## Temperature jump at a filament in hydrogen

**Problem.** A tungsten filament of radius $a=$ 0.2 mm and surface temperature $T_w=$ 350 K lies on the axis of a cell filled with H$_2$ at pressure $p=$ 2000 Pa. At radius $b=$ 10 mm the gas temperature is $T_b=$ 300 K. The molecular mass is $m=$ 2.016 amu. The model gas has the assumed constants $\gamma=$ 1.4, $\mathrm{Pr}=$ 0.7 and viscosity $\mu=$ 9 × 10⁻⁶ Pa s, and the assumed energy accommodation coefficient at the filament is $\alpha=$ 0.3. The gas is at rest and does not react, and heat flows radially by conduction. Find the gas temperature at the filament and the conducted power per unit length.

**Solution.**

*Energy balance at the wall.* Let $y$ point from the wall into the gas, and let $T$ be the continuum gas temperature extrapolated to $y=0$. The heat flux into the wall is $q=\kappa\,dT/dy$, with $\kappa$ the thermal conductivity. Treat the wall as locally plane, and assume that the bulk velocity distribution of the incoming molecules persists up to it.

At equilibrium the incident number flux is $\Gamma=p/\sqrt{2\pi mk_BT}$. Each incident molecule carries a mean translational energy $2k_BT$. Its internal energy, apart from a constant, is $[1/(\gamma-1)-3/2]k_BT$. The sum is

$$\frac{\gamma+1}{2(\gamma-1)}\,k_BT .$$

The temperature gradient adds a correction to the distribution that is odd in $c_y$. Its contributions to the number and energy fluxes are therefore even in $c_y$, so incoming molecules carry half of each total. The total number flux is zero and the total energy flux is $q$; the incoming stream thus gains no number flux and an energy flux $q/2$.

Define $\alpha=(E_i-E_r)/(E_i-E_w)$, where $E_i$ and $E_r$ are the incident and re-emitted energy fluxes, and $E_w$ is that of an equal number flux emitted at $T_w$. Since $E_i-E_r=q$,

$$q=\alpha\left[\Gamma k_B\frac{\gamma+1}{2(\gamma-1)}(T-T_w)+\frac q2\right].$$

Solve for $T-T_w$ and insert $\kappa=\gamma k_B\mu/[(\gamma-1)m\,\mathrm{Pr}]$. With the mean free path defined by $\mu=\tfrac12\rho\bar c\lambda$, where $\rho$ is the mass density and $\bar c=\sqrt{8k_BT/\pi m}$,

$$T-T_w=g\frac{dT}{dy},\qquad g=\frac{2-\alpha}{\alpha}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}},\qquad \lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}} .$$

To first order in the jump, $\lambda$ may be evaluated at $T_w$.

*Radial conduction.* For constant $\kappa$, $r\,dT/dr$ is constant. The conditions at $a$ and $b$ give

$$T(r)=T_b+C\ln\frac br,\qquad C=\frac{T_w-T_b}{\ln(b/a)+g/a}.$$

*Numbers.* Here $\mu/p=$ 4.50 ns and $\sqrt{\pi k_BT_w/2m}=$ 1.51 km/s. Their product is $\lambda=$ 6.78 µm, which is less than $a/20$, in keeping with the locally plane wall. Then

- $g=$ 64.0 µm and $g/a=$ 0.320;
- $\ln(b/a)=$ 3.91, so $C=$ 11.8 K;
- $dT/dr$ at the filament is $-C/a=$ −59.1 K/mm.

The jump is $T(a)-T_w=-gC/a=$ −3.78 K, so

$$T(a)=346.2\ \mathrm{K}.$$

The conductivity is $\kappa=$ 0.186 W/(m K). The conducted power per unit length is

$$Q'=2\pi a\kappa\,\frac Ca=2\pi\kappa C=13.8\ \mathrm{W/m}.$$

Without the jump, $g=0$ would give 14.9 W/m; in this model the jump lowers the conducted power by 7.56 %.

The two temperature profiles are farthest apart at the filament, where the one with the jump starts 3.78 K below $T_w$, and they meet at $r=b$. They show $T(r)$ with the jump and for $g=0$, at $p=$ 2000 Pa, $\alpha=$ 0.3, $T_w=$ 350 K and $T_b=$ 300 K. On the logarithmic radius axis both are straight lines, and the smaller slope of the profile with the jump corresponds to the lower conducted power.

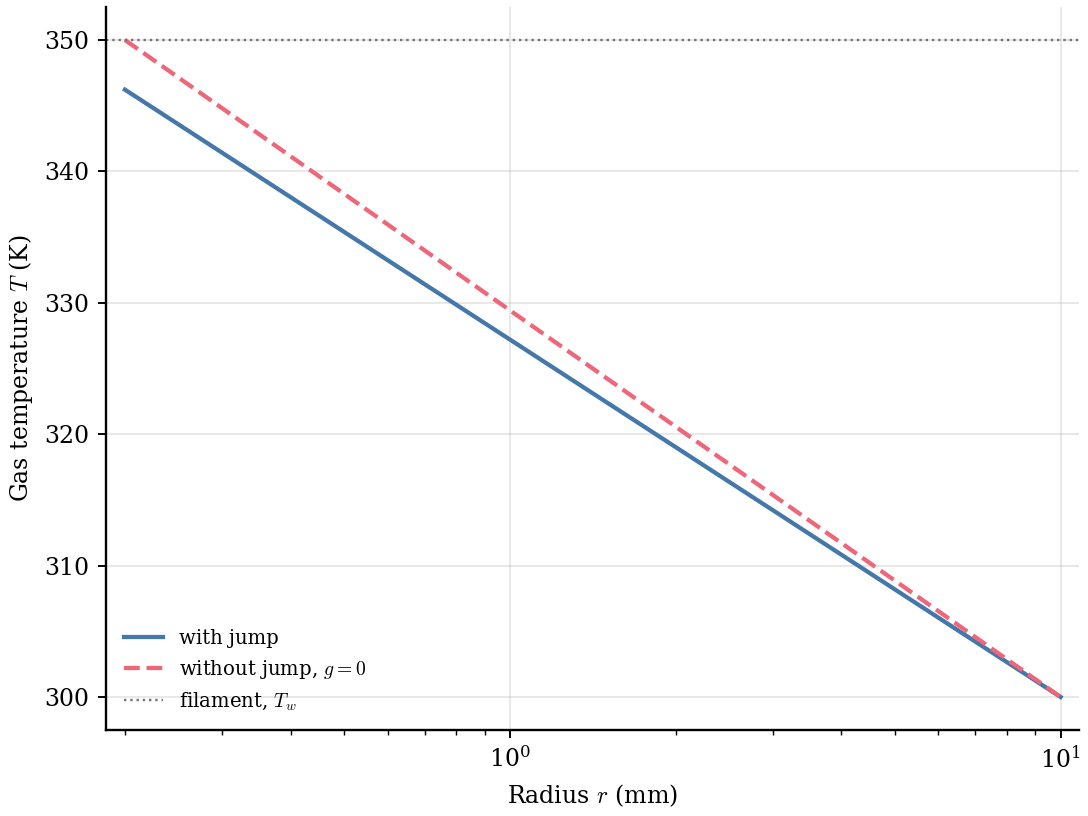

